# Adding impurities to an electron fluid

When electrons collide with one another far more often than with impurities, they can flow through a channel like a viscous liquid. Momentum is then lost in two places: to impurities throughout the channel, and to the walls, which it reaches by diffusing sideways.

The figure shows model calculations for three such fluids, with diffusely scattering walls that let the fluid slip a little. Here $l_{ee}$ is the mean free path for electron-electron collisions, and $l_{mr}$ is the one for collisions that destroy momentum. A very wide channel has the bulk resistivity $\rho_0$, proportional to $1/l_{mr}$. The length $D$ is how far the drag of a wall reaches into the flow.

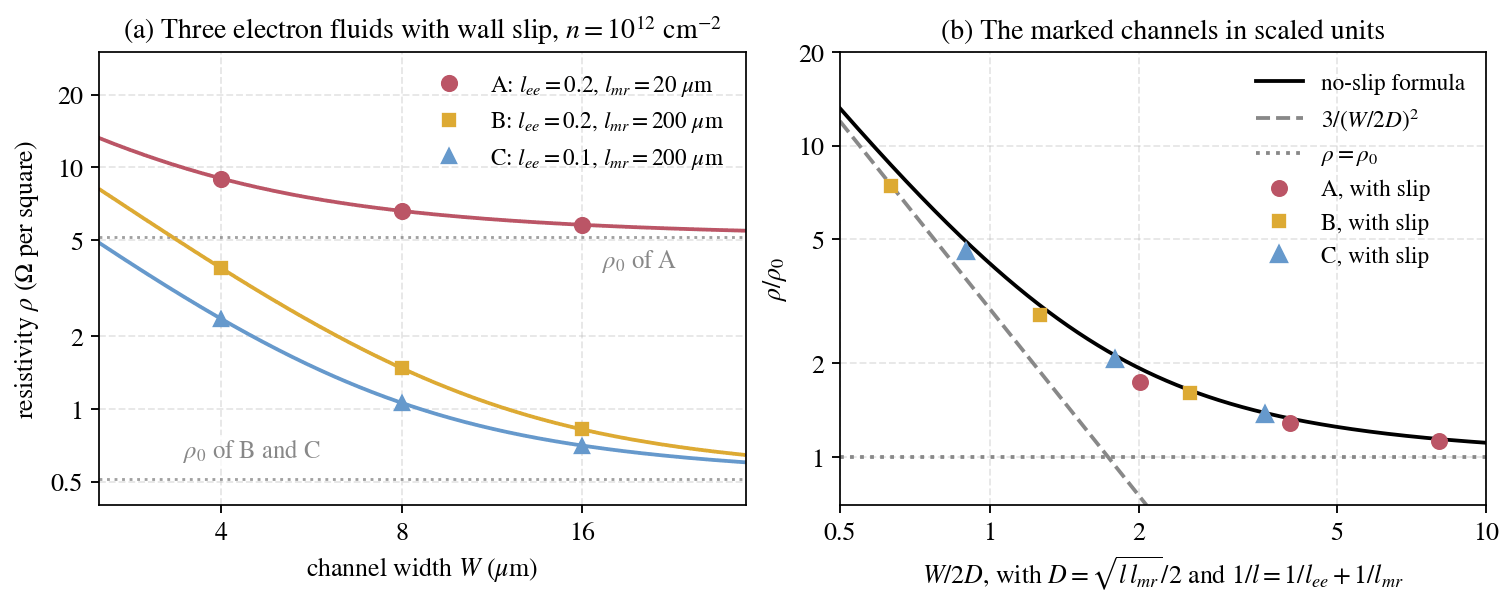

**Question.** Take fluid C in the 4 µm channel and add impurities until $l_{mr}$ falls from 200 to 50 µm. The electron density, $l_{ee}$ and the channel width stay the same. What is the new resistivity?

1. About 1 Ω per square
2. About 2.4 Ω per square
3. About 4 Ω per square
4. About 9 Ω per square

---

**Answer: 3.**

Two things change. The bulk resistivity becomes four times the lower dotted line in panel (a), or about 2.1 Ω. The length $D$ also changes. Since $l_{ee}$ is much shorter than $l_{mr}$, $l\approx l_{ee}$, and

$$D\approx\tfrac12\sqrt{l_{ee}\,l_{mr}}.$$

Quartering $l_{mr}$ therefore halves $D$ and doubles the scaled width $W/2D$.

In panel (b), the channel starts at the leftmost blue triangle. Doubling $W/2D$ takes it to the horizontal position of the middle one, which was drawn for fluid C in a channel twice as wide. Read the height of that middle triangle and multiply it by 2.1 Ω: the result is about 4 Ω.

So four times as much impurity scattering less than doubles the resistivity. The impurities now absorb much of the momentum before it can diffuse to a wall. The slow layers along the walls become thinner, and the walls multiply the bulk resistivity by a smaller factor.

The borrowed height is good to a few percent. Slip depends on $l/D$ as well as on $W/2D$, which is why the markers hang below the black curve by different amounts. The new channel has twice the $l/D$ of the middle triangle, so its own marker would sit slightly lower.

**Why the others fail**

- **Option 1** finds the right triangle but takes its resistivity from panel (a), at 8 µm. Channels with the same scaled width share nearly the same *ratio* $\rho/\rho_0$, not the same number of ohms. This value would even lie below the new fluid's bulk resistivity, whereas every marker in panel (b) lies above the dotted line.

- **Option 2** leaves the resistivity where it was, as if only the walls mattered. That is the limit of the dashed line, where $l_{mr}$ cancels out of $\rho$. At the new scaled width, the dashed line has already dropped below the dotted one: wall friction alone would give less than the bulk resistivity, so impurity losses can't be left out.

- **Option 4** multiplies the old resistivity by four. This accounts for the change in $\rho_0$ but keeps the height of the leftmost triangle, as if the wall drag still reached equally far into the channel.

**The rule to carry over:** at fixed $l_{ee}$, and while $l_{ee}$ remains much shorter than both $l_{mr}$ and $W$, dividing $l_{mr}$ by four changes $\rho/\rho_0$ almost as doubling the channel width would. To get the resistivity itself, multiply by the new $\rho_0$.